A perovskite with 0.2 singly charged acceptors per formula unit takes up water: each molecule fills one oxygen vacancy and leaves two protons on oxide ions. The midpoint of this hydration is often placed at the temperature where $\kappa = Ka_w = 1$, with $K$ the hydration constant and $a_w$ the water activity. The curves give the free energy in a model where hydroxide ions, vacancies and oxide ions mix ideally on the oxygen sites. The reaction term holds everything except the mixing, including the chemical potential of the vapour.

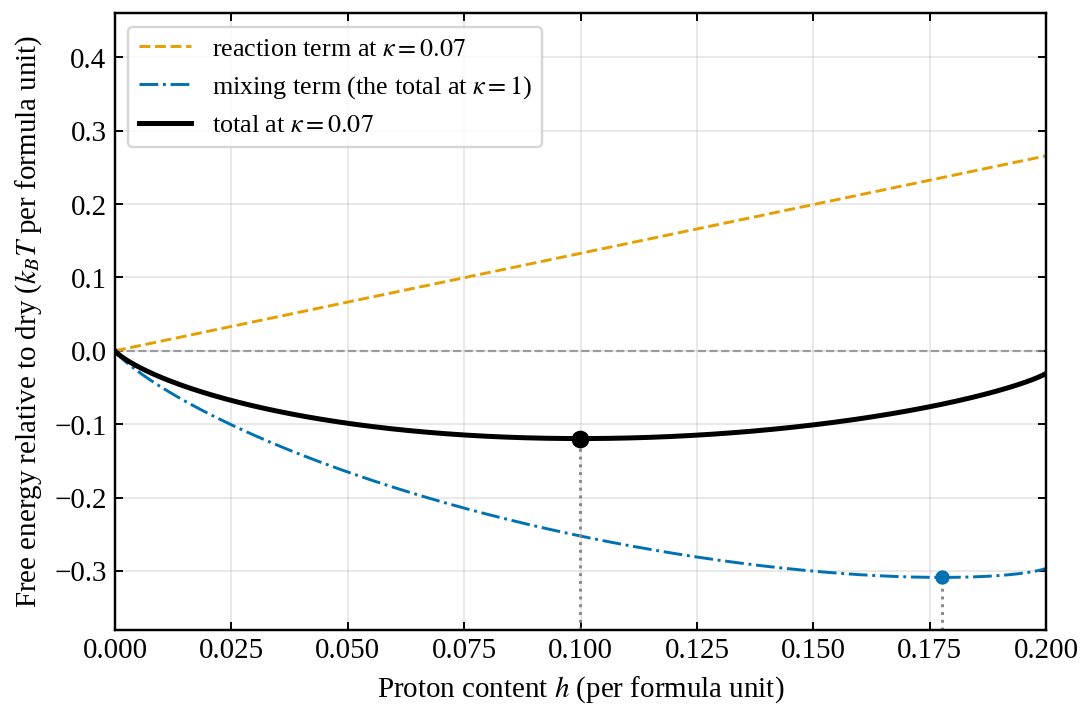

**Exercise.** For barium zirconate with 20% yttrium at a fixed water pressure of 20 Torr, rough hydration data put $\kappa = 1$ at 650 K. The hydration enthalpy is about $-0.82$ eV per water molecule; treat it as constant.

1. What fraction of the dry crystal's vacancies is filled at 650 K?
2. Using the orange line, find the temperature at which half are filled.
3. Which property of the blue curve allows half filling although the orange line rises?

**Solution.**

**1.** Charge neutrality limits the proton content $h$ to 0.2, so the filled fraction is $h/0.2$. At $\kappa = 1$ the reaction term vanishes and equilibrium lies at the blue marker. Its position, divided by 0.2, gives nearly nine tenths. At 650 K hydration is close to complete.

**2.** Half filling is where the black curve has its minimum. The orange line belongs to the same $\kappa$ and reaches about $0.27\,k_BT$ at the right edge, where 0.1 water molecules have been absorbed. The reaction term therefore costs about $2.7\,k_BT$ per molecule, so $\ln\kappa \approx -2.7$. With $0.82\ \text{eV}/k_B \approx 9520$ K, the van 't Hoff relation gives

$$\frac1T \approx \frac{1}{650\ \text{K}} - \frac{2.7}{9520\ \text{K}}, \qquad T \approx 800\ \text{K}.$$

The midpoint lies about 150 K above the temperature where $\kappa = 1$.

**3.** The property is its slope at the black minimum. Between $h = 0.075$ and $0.125$ the blue curve falls from about $-0.215$ to $-0.28$, a slope of $-1.3$ per proton, or $-2.6\,k_BT$ per water molecule. Within reading accuracy this cancels the reaction cost.

The slope is still steep at half filling because hydration turns one scarce vacancy and one abundant oxide ion into two mobile defects. With $v$ vacancies and $o$ oxide ions per formula unit, equilibrium requires $\kappa = h^2/(vo)$. For acceptor content $A$, half filling means $h = A/2$, $v = A/4$ and $o = 3 - 3A/4$, hence

$$\kappa_{1/2} = \frac{A}{3 - 3A/4} \approx \frac{A}{3}\quad (A \ll 3).$$

The midpoint thus depends on doping even when $K$ does not. In this model, lighter doping moves it to higher temperature at the same water pressure. A shift in midpoint between two compositions is therefore not, by itself, evidence of a different hydration enthalpy.